Centrifugal distortion of a symmetric top: D_J, D_JK and D_K from the τ constants

Premises

A nonplanar molecule of symmetry C₃ᵥ is in its vibrational ground state, with z the threefold axis and xz a mirror plane. J_x, J_y, J_z are the molecule-fixed components of angular momentum in units of ħ, K is the eigenvalue of J_z, X = J(J+1), and {p,q} = pq + qp. Term values W and all constants are frequencies (energy/h).

The Hamiltonian consists of harmonic modes, with mass-weighted coordinates Q_k and angular frequencies ω_k, and the rotational term (ħ²/2) Σ μ_αβ J_α J_β. The inverse inertia tensor μ is taken in the Eckart frame, to first order in the Q_k. Coriolis and anharmonic terms are omitted. The equilibrium constants A_e = ħ²μ_zz/(2h) and B_e = ħ²μ_xx/(2h) are unequal. Rotational spacings are taken as small against ħω_k, and distortion is treated to first order in the constants

τ_αβγδ = −Σ_k m_αβ(k) m_γδ(k), where m_αβ(k) = ħ²(∂μ_αβ/∂Q_k)/(ω_k√(2h)). (1)

Statement

Symmetry gives τ_xxxx = τ_yyyy = τ_xxyy + 2τ_xyxy. With T = τ_xxzz + 2τ_xzxz, the term values are

W(J,K) = BX + (A − B)K² − D_J X² − D_JK XK² − D_K K⁴, (2)

D_J = −τ_xxxx/4, D_JK = −2D_J − T/2, D_K = −D_J − D_JK − τ_zzzz/4, (3)

A = A_e + (3τ_xyxy − 4τ_xzxz)/4, B = B_e + (τ_xzxz − 2τ_xyxy)/4. (4)

D_J and D_J + D_JK + D_K are positive, whereas D_JK and D_K can have either sign.

Proof

Quartic operator. The term linear in Q_k is Q_kΛ_k, with Λ_k = (ħ²/2) Σ (∂μ_αβ/∂Q_k) J_α J_β. The coordinate Q_k connects the ground state to a state ħω_k higher, with squared matrix element ħ/(2ω_k). Second-order perturbation theory gives

H′ = −Σ_k Λ_k²/(2ω_k²) = (h/4) Σ τ_αβγδ J_α J_β J_γ J_δ.

Symmetry. The symmetric tensor μ spans 2A₁ + 2E. An A₁ mode has m_xx = m_yy = a and m_zz = c. In an E pair, one member has m_xx = −m_yy = b and m_xz = g, and the other has m_xy = −b and m_yz = g. The remaining independent elements vanish. The pair's quadratic forms are the real and imaginary parts of b(x − iy)² + 2gz(x + iy), whose two terms acquire the same phase under rotation by 2π/3, as a degenerate pair requires. Summing (1) over A₁ modes and E pairs gives

τ_xxxx = τ_yyyy = −Σa² − Σb², τ_xxyy = −Σa² + Σb², τ_xyxy = −Σb²,
τ_zzzz = −Σc², τ_xxzz = −Σac, τ_xzxz = −Σg², τ_xxxz = −Σbg, (5)

which contains the stated symmetry relation.

Matrix elements. With J₊ = J_x + iJ_y, J₋ = J_x − iJ_y and P = J_x² + J_y²,

4H′/h = (τ_xxxx − τ_xyxy)P² + 2τ_xxzz PJ_z² + τ_zzzz J_z⁴ + τ_xyxy U + τ_xzxz V + τ_xxxz{J₊³ + J₋³, J_z},

U = (J_x² − J_y²)² + {J_x,J_y}² = ½{J₊², J₋²},
V = {J_x,J_z}² + {J_y,J_z}² = ½{{J₊,J_z}, {J₋,J_z}}.

The τ_xxxz term changes K by 3. It is not diagonal and cannot connect the degenerate states K and −K, so it has no first-order effect. The other terms are diagonal, with P = X − K². The squared ladder element between K and K ± 1 is P ∓ K, so

U = ½[(P − K)(X − (K + 1)(K + 2)) + (P + K)(X − (K − 1)(K − 2))] = P² − 2X + 5K²,
V = 2[(K + ½)²(P − K) + (K − ½)²(P + K)] = 4PK² + X − 5K².

The shift ΔW of a level therefore obeys

4ΔW = τ_xxxx P² + 2TPK² + τ_zzzz K⁴ + (τ_xzxz − 2τ_xyxy)X + 5(τ_xyxy − τ_xzxz)K².

Inserting P = X − K², adding B_e X + (A_e − B_e)K² to ΔW and collecting powers gives (2) to (4).

Signs. Equations (3) and (5) give

4D_J = Σa² + Σb², 4(D_J + D_JK + D_K) = Σc²,
D_JK = ½Σa(c − a) − ½Σb² + Σg², D_K = ¼Σ(a − c)² + ¼Σb² − Σg².

A uniform dilation is an A₁ displacement that changes both μ_xx and μ_zz. Some a and some c are thus nonzero, which proves both inequalities.

For the other signs, let Π = Σ M r rᵀ, summed over nuclei of mass M at positions r from the centre of mass. Π is invertible for a nonplanar molecule. The displacements δr = ½ δΠ Π⁻¹r obey the Eckart conditions and produce any symmetric δΠ, hence any change of the inertia tensor (tr Π)1 − Π. A force field can therefore have an E pair with g = 0 ≠ b, or one with b = 0 ≠ g. By (1) this pair dominates when its frequency is low enough. The first case gives D_JK < 0 < D_K and the second D_K < 0 < D_JK.

Inverse problem

The following readings are made for the exercise. They describe a model top patterned on monodeuterated silane, SiH₃D, with z along the Si–D bond, and all results are the model's.

y₁ = W(1,0) − W(0,0) = 125968.29 MHz
y₂ = W(5,0) − W(4,0) = 629559.52 MHz
y₃ = W(5,4) − W(4,4) = 629408.69 MHz
y₄ = W(4,2) − W(4,1) = 68546.9 MHz
y₅ = W(4,4) − W(4,1) = 342845.6 MHz
y₆ = W(3,2) − W(2,2) = 377825.83 MHz

Their errors, rounding included, are independent and have zero mean. The standard deviation is σ_a = 0.02 MHz for y₁, y₂, y₃, y₆ and σ_b = 0.3 MHz for y₄, y₅. Sought are the constants of (2) and the τ constants, with y₆ held back as a check.

Solution

The constants are

D_J = (5y₁ − y₂)/480, D_JK = (y₂ − y₃)/160, D_K = (5y₄ − y₅)/180,
B = (125y₁ − y₂)/240, A − B = (y₂ − y₃)/8 + (17y₄ − y₅)/36, (6)

τ_xxxx = (y₂ − 5y₁)/120, T = (3y₃ − y₂ − 10y₁)/240,
τ_zzzz = (3y₃ − 2y₂ − 5y₁)/120 + (y₅ − 5y₄)/45. (7)

To prove this, evaluate (2) for each interval:

y₁ = 2B − 4D_J,
y₂ = 10B − 500D_J,
y₃ = y₂ − 160D_JK,
y₄ = 3(A − B) − 60D_JK − 15D_K,
y₅ = 15(A − B) − 300D_JK − 255D_K.

Elimination gives (6). Inverting (3) gives τ_xxxx = −4D_J, T = −4D_J − 2D_JK and τ_zzzz = −4(D_J + D_JK + D_K), and hence (7). Intervals at fixed K contain neither A nor D_K, so they cannot determine τ_zzzz.

Propagation of errors

Each inferred quantity is linear in the readings, f = Σ f_i y_i, so its error is δf = Σ f_i δy_i. Independence means ⟨δy_i δy_j⟩ = σ_i² for i = j and zero otherwise. For two such quantities,

σ²(f) = Σ f_i²σ_i², cov(f,f′) = Σ f_i f′_i σ_i². (8)

Applied to (6) and (7), this gives

σ(D_J) = √26 σ_a/480, σ(D_JK) = √2 σ_a/160, σ(D_K) = √26 σ_b/180,
σ(τ_xxxx) = √26 σ_a/120, σ(T) = √110 σ_a/240,
σ²(τ_zzzz) = 38(σ_a/120)² + 26(σ_b/45)².

The results, each with one standard deviation, are

B = 62985.320 ± 0.010 MHz
A − B = 22864.73 ± 0.14 MHz
D_J = 587.35 ± 0.21 kHz
D_JK = 942.69 ± 0.18 kHz
D_K = -617.2 ± 8.5 kHz
τ_xxxx = -2349.42 ± 0.85 kHz
T = -4234.79 ± 0.87 kHz
τ_zzzz = -3651 ± 34 kHz

The top is prolate, with A/B = 1.36. Both τ_xxxx and τ_zzzz are negative, so the two inequalities hold although D_K is negative. The readings y₄ and y₅ supply 99.9 % of the variance of τ_zzzz. Shared readings correlate the errors: the coefficient cov(f,f′)/(σ(f)σ(f′)) is −0.14 for D_J and D_JK, and 0.92 for τ_xxxx and T.

For the check, (2) and (6) predict y₆ = 6B − 108D_J − 24D_JK = 2y₁ + (y₂ + 3y₃)/20. The reading minus this prediction is -0.03 MHz, within the standard deviation of 0.045 MHz that (8) gives for the difference.

Bounds on τ_xzxz

With A_e and B_e unknown, the readings do not separate τ_xxzz from τ_xzxz, but they confine the latter:

u₋ ≤ τ_xzxz ≤ u₊, where u± = (T ± G)/2 and G = √(τ_xxxx τ_zzzz).

Indeed, (5) and the Cauchy–Schwarz inequality give τ_xxzz² ≤ (Σa²)(Σc²) ≤ G², and τ_xzxz = (T − τ_xxzz)/2. To first order in the errors,

δu± = δT/2 ± (G/4)(δτ_xxxx/τ_xxxx + δτ_zzzz/τ_zzzz).

Inserting (7) makes this linear in the δy_i, and (8) gives u₋ = -3582 ± 7 kHz and u₊ = -653 ± 7 kHz. The upper bound lies 96 standard deviations below zero. Hence Σg² > 0, and the model top has at least one E pair of vibrations that changes μ_xz and μ_yz.

As −τ_zzzz is varied with τ_xxxx = -2349.42 kHz and T = -4234.79 kHz held fixed, the bounds u± trace the two branches of a parabola, between which τ_xzxz must lie. The upper branch reaches zero, and so admits Σg² = 0, only at −τ_zzzz = T²/|τ_xxxx| = 7633 kHz. This is about twice the value of 3651 ± 34 kHz that the readings give, marked by the vertical line.

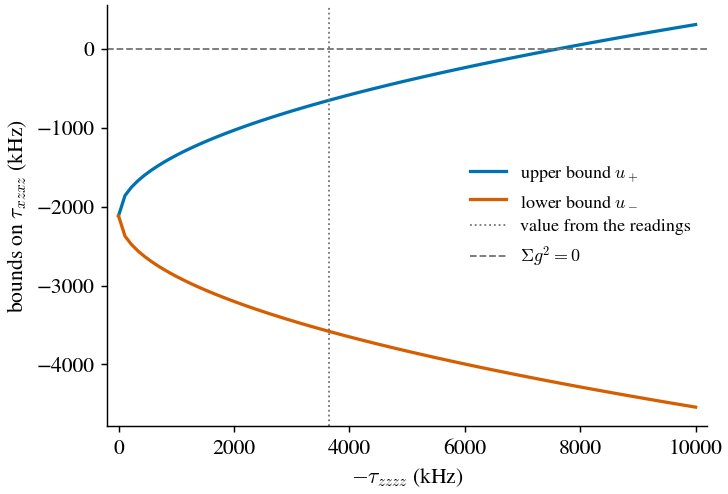

